Place free electrons on a bcc lattice and solve the KKR equations with scattered waves up to $l=2$. Let the kinetic energy $\tau$ of the envelope joining the spheres vary independently of the level energy $E$. The black points in (b) are slopes of one level, at a general $\mathbf k$, taken at $\tau=E$. The solid curve uses no secular equation: it needs only $N_{low}$, the norm of the $l\le2$ part of a unit-density plane wave inside the sphere, and the cell volume $\Omega$.

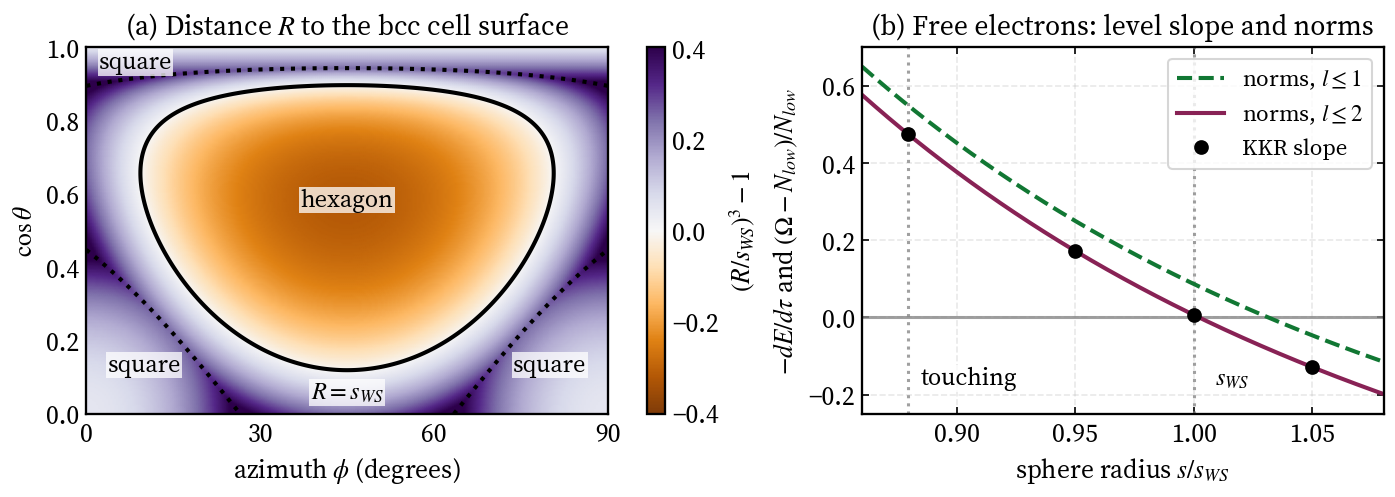

They agree because $\tau$ acts only on the norm that the scattered waves leave out. There the effective potential is $E-\tau$, so with $f=1-N_{low}/\Omega$, first-order perturbation theory gives $\delta E=f(\delta E-\delta\tau)$, hence $-dE/d\tau=f/(1-f)$. The KKR equations extend this to overlapping spheres, where $f$ can be negative.

At $s_{WS}$, geometry drops out. Equal areas in (a) are equal solid angles, so the orange caps, where the sphere leaves the cell, balance the purple corners it misses. Only omitted partial waves remain. Read the height $h$ of the dashed curve there: $h/(1+h)$, about 8%, is the norm share of all waves with $l\ge2$. The point below it leaves under 1% for $l>2$. The drop between them weighs the d wave.